\section*{Lanthanum drive-in along the grain boundaries of an HfO$_2$ film}

\subsection*{Problem}

A crystallised HfO$_2$ film of thickness $L=2.5\,\mathrm{nm}$ lies on a thin oxide interface layer on silicon. A thin La source covers the top of the film uniformly with a dose $N_0=10\,\mathrm{nm^{-2}}$. An anneal at $T=1200\,\mathrm{K}$ for $t=10\,\mathrm{s}$ drives La downwards. The model of the stack has these premises.

\begin{itemize}
\item The grains are vertical columns on a square grid of pitch $d=10\,\mathrm{nm}$. Boundaries of width $w=0.5\,\mathrm{nm}$ separate them and run through the whole film.
\item La moves in the boundaries alone. La that starts on top of a grain stays there, and no La crosses the side wall between a boundary and a grain.
\item The boundary diffusivity has an assumed value $D_{\mathrm r}=0.1\,\mathrm{nm^2/s}$ at the reference temperature $T_{\mathrm r}=1150\,\mathrm{K}$ and an assumed activation energy $E_{\mathrm a}=2.5\,\mathrm{eV}$. It does not depend on concentration.
\item The top of the film is covered by a layer that La cannot enter. The bottom interface captures every La atom that reaches it and releases none.
\item Each captured atom adds a dipole of effective moment $e\ell$ normal to the interface, with an assumed length $\ell=0.01\,\mathrm{nm}$ that includes screening. Its positive end faces the silicon. The threshold voltage follows the area average of the dipole potential.
\end{itemize}

Find:

(a) the fraction $F(t)$ of the La in the boundaries that the interface has captured;

(b) the captured dose per gate area after the anneal;

(c) the threshold shift that this dose causes;

(d) the anneal time at which $F=0.9$, and the threshold shift at that time.

\subsection*{Step 1: Find the share of the dose that can move}

\textbf{Predict.} The boundaries fill a fraction $g$ of the area. Does $g$ multiply the diffusivity or the dose? Decide before you read on.

It multiplies the dose. Without exchange through the side walls, La in a boundary moves with the full boundary diffusivity, whatever the area of the grains beside it. The uniform source puts a share $g$ of its atoms on the boundary mouths. One grid cell has the area $d^2$, and its grain has the area $(d-w)^2$, so
\begin{equation}
g=1-\left(1-\frac{w}{d}\right)^2
=1-\left(1-\frac{0.5\,\mathrm{nm}}{10\,\mathrm{nm}}\right)^2=0.0975.
\end{equation}
The captured dose per gate area is therefore
\begin{equation}
N(t)=g\,N_0\,F(t).
\end{equation}

\subsection*{Step 2: Set up the diffusion problem}

Let $x$ run from the top of the film, $x=0$, to the bottom interface, $x=L$. The source is uniform over the boundary mouths and the side walls pass no La, so the concentration $u$ inside a boundary depends on $x$ and $t$ alone:
\begin{equation}
\frac{\partial u}{\partial t}=D\,\frac{\partial^2u}{\partial x^2}.
\end{equation}

\textbf{Predict.} Which condition on $u$ describes the blocked top, and which describes the capturing interface?

The blocked top has zero flux, and the perfect sink holds the concentration at zero:
\begin{equation}
\left.\frac{\partial u}{\partial x}\right|_{x=0}=0,\qquad u(L,t)=0 .
\end{equation}
The source is first given a small thickness $s$, with $u(x,0)=N_0/s$ for $0<x<s$ and $u(x,0)=0$ below. The limit $s\to0$ follows in Step 3. This puts the whole dose inside the film and avoids a delta function that sits on the edge of the interval.

\subsection*{Step 3: Expand in modes}

A product $\cos(kx)\,e^{-Dk^2t}$ solves the diffusion equation and has zero slope at $x=0$.

\textbf{Predict.} Which values of $k$ does the sink allow?

The condition $\cos(kL)=0$ gives
\begin{equation}
k_n=\frac{(2n+1)\pi}{2L},\qquad n=0,1,2,\dots
\end{equation}
By the Sturm--Liouville theorem these cosines form a complete orthogonal set for the two boundary conditions. The integral of $\cos^2(k_nx)$ over the film is $L/2$. The coefficient of mode $n$ is thus
\begin{equation}
a_n=\frac{2}{L}\int_0^s\frac{N_0}{s}\cos(k_nx)\,dx
=\frac{2N_0}{L}\,\frac{\sin(k_ns)}{k_ns}
\;\longrightarrow\;\frac{2N_0}{L}\qquad(s\to0),
\end{equation}
and for $t>0$ the concentration is
\begin{equation}
u(x,t)=\frac{2N_0}{L}\sum_{n=0}^{\infty}\cos(k_nx)\,e^{-Dk_n^2t}.
\end{equation}

\subsection*{Step 4: Count what is left}

La leaves the boundary through the sink alone, so the captured fraction is one minus the fraction still in the film.

\textbf{Predict.} Integrate one cosine from $0$ to $L$. Do all modes contribute with the same sign?

They alternate, because $\sin(k_nL)=(-1)^n$:
\begin{equation}
\frac{2}{L}\int_0^L\cos(k_nx)\,dx=\frac{2\sin(k_nL)}{k_nL}
=\frac{4}{\pi}\,\frac{(-1)^n}{2n+1}.
\end{equation}
The answer to part (a) is
\begin{equation}
F(t)=1-\frac{4}{\pi}\sum_{n=0}^{\infty}\frac{(-1)^n}{2n+1}
\exp\left[-\frac{(2n+1)^2\pi^2Dt}{4L^2}\right].
\end{equation}
Two limits agree with the set-up. As $t\to0$ the sum tends to the Leibniz series, whose value is $\pi/4$, so $F\to0$. As $t\to\infty$ every exponential vanishes, so $F\to1$.

For $t>0$ the terms alternate in sign and shrink in size. The error made by stopping the sum is therefore smaller than the first term left out. Steps 5 and 7 use this bound.

\subsection*{Step 5: Put in the anneal}

The Arrhenius law carries the diffusivity from $T_{\mathrm r}$ to $T$:
\begin{equation}
D=D_{\mathrm r}\exp\left[\frac{E_{\mathrm a}}{k_{\mathrm B}}
\left(\frac{1}{T_{\mathrm r}}-\frac{1}{T}\right)\right].
\end{equation}

\textbf{Predict.} The anneal is hotter than the reference. Is the exponent positive or negative?

It is positive, since $1/T_{\mathrm r}>1/T$:
\begin{equation}
\frac{2.5\,\mathrm{eV}}{k_{\mathrm B}}
\left(\frac{1}{1150\,\mathrm{K}}-\frac{1}{1200\,\mathrm{K}}\right)=1.05,
\end{equation}
\begin{equation}
D=0.1\,\mathrm{nm^2/s}\times e^{1.05}=0.286\,\mathrm{nm^2/s}.
\end{equation}
Time, thickness and diffusivity enter $F$ through one pure number:
\begin{equation}
\tau=\frac{Dt}{L^2}
=\frac{(0.286\,\mathrm{nm^2/s})(10\,\mathrm{s})}{(2.5\,\mathrm{nm})^2}
=0.458.
\end{equation}
The first term of the remaining fraction is
\begin{equation}
\frac{4}{\pi}\,e^{-\pi^2\tau/4}=0.412.
\end{equation}
The second term is smaller than $1/1000$ of the first. The sum gives
\begin{equation}
F=0.588.
\end{equation}
The captured dose asked for in part (b) is
\begin{equation}
N=g\,N_0\,F=0.0975\times10\,\mathrm{nm^{-2}}\times0.588
=0.574\,\mathrm{nm^{-2}}.
\end{equation}
Letting the whole source move with the boundary diffusivity would multiply this dose by $1/g=10.3$.

\subsection*{Step 6: Turn the dose into a threshold shift}

Let $y$ run from the gate side of the dipole layer, $y=0$, to its silicon side, $y=b$. The layer has a charge density $\rho(y)$, averaged over the area, and no net charge.

\textbf{Predict.} The positive ends face the silicon. Does the threshold voltage rise or fall?

Gauss's law gives the dipole field $E(y)$, and its integral gives the potential of the gate side relative to the silicon side:
\begin{equation}
\phi(0)-\phi(b)=\int_0^bE\,dy
=\frac{1}{\varepsilon_0}\int_0^b\int_0^y\rho(y')\,dy'\,dy
=-\frac{1}{\varepsilon_0}\int_0^by\,\rho(y)\,dy .
\end{equation}
The last step exchanges the order of integration and uses the zero net charge. The remaining integral is the dipole moment per area towards the silicon, $e\ell N$. At threshold the band bending in the silicon and the voltage drops across the rest of the stack keep their values, so the gate voltage changes by the dipole step alone:
\begin{equation}
\Delta V_T=-\frac{e\,\ell\,N}{\varepsilon_0}.
\end{equation}
The threshold falls. With $\ell=0.01\,\mathrm{nm}$ and $N=0.574\,\mathrm{nm^{-2}}$, the answer to part (c) is
\begin{equation}
\Delta V_T=-104\,\mathrm{mV}.
\end{equation}
Complete capture, $F=1$, sets the limit $-e\ell gN_0/\varepsilon_0=-176\,\mathrm{mV}$. In this model a longer anneal cannot pass it, because the remaining La sits on the grains.

All three curves approach the same limit, and the hotter the anneal, the sooner they do so. The figure shows $\Delta V_T$ against the anneal time $t$ at three temperatures $T$, with $L=2.5\,\mathrm{nm}$, $d=10\,\mathrm{nm}$, $w=0.5\,\mathrm{nm}$, $N_0=10\,\mathrm{nm^{-2}}$ and $\ell=0.01\,\mathrm{nm}$ held fixed and $D$ taken from the Arrhenius law of Step 5.

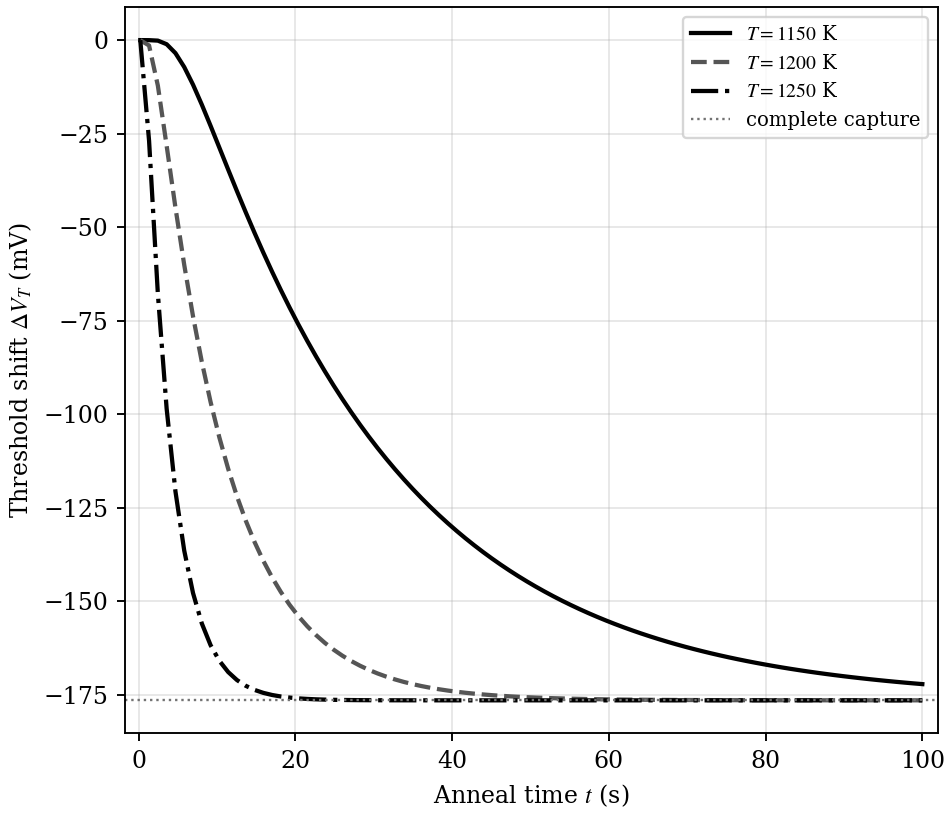

\subsection*{Step 7: Solve for the anneal time}

\textbf{Predict.} For a larger $F$, does the first term of the series describe the remainder better or worse?

It does so better: a larger $F$ needs a longer time, and the higher modes decay faster. Keeping the first term and setting $F=F_*$ gives
\begin{equation}
1-F_*=\frac{4}{\pi}\exp\left(-\frac{\pi^2Dt_*}{4L^2}\right),
\qquad
t_*=\frac{4L^2}{\pi^2D}\,\ln\frac{4}{\pi(1-F_*)}.
\end{equation}
For $F_*=0.9$,
\begin{equation}
t_*=\frac{4\,(2.5\,\mathrm{nm})^2}{\pi^2\,(0.286\,\mathrm{nm^2/s})}
\,\ln\frac{4}{\pi(1-0.9)}=22.5\,\mathrm{s}.
\end{equation}
At $t_*$ the second term is again smaller than $1/1000$ of the first. The threshold shift is then
\begin{equation}
\Delta V_T(t_*)=-\frac{e\,\ell\,g\,N_0F_*}{\varepsilon_0}
=-159\,\mathrm{mV}.
\end{equation}
This completes part (d).

\textbf{Predict.} The film is made twice as thick at the same $D$. How does $t_*$ change?

It grows fourfold, since $t_*$ is proportional to $L^2$.

\subsection*{Step 8: Check the fraction by a second route}

Image sources give $F$ without the cosine modes. Define
\begin{equation}
G(\xi,t)=\frac{e^{-\xi^2/(4Dt)}}{\sqrt{4\pi Dt}},\qquad
u(x,t)=2N_0\sum_{m=-\infty}^{\infty}(-1)^m\,G(x-2mL,t).
\end{equation}

\textbf{Predict.} Why does the source at $x=0$ carry the strength $2N_0$?

Half of its atoms spread into $x<0$, outside the film, which leaves $N_0$ inside. The sum is even in $x$, so its slope vanishes at the top. At $x=L$ the terms $m$ and $1-m$ cancel, so the sink condition holds too.

The flux into the sink is $-D\,\partial u/\partial x$ at $x=L$. A source of unit strength at a distance $\xi>0$ above the interface contributes
\begin{equation}
\int_0^t\frac{\xi}{2t'}\,G(\xi,t')\,dt'
=\frac12\,\mathrm{erfc}\,\frac{\xi}{2\sqrt{Dt}} .
\end{equation}
A source at the same distance below contributes the negative of this. The images $m=-n$ and $m=n+1$ lie at the distance $(2n+1)L$ on opposite sides and have opposite strengths, so their contributions are equal. Adding the pairs and dividing by $N_0$ gives
\begin{equation}
F(t)=2\sum_{n=0}^{\infty}(-1)^n\,
\mathrm{erfc}\,\frac{(2n+1)L}{2\sqrt{Dt}} .
\end{equation}
For the anneal of Step 5 this series gives $F=0.58849$, and the cosine series gives $F=0.58849$.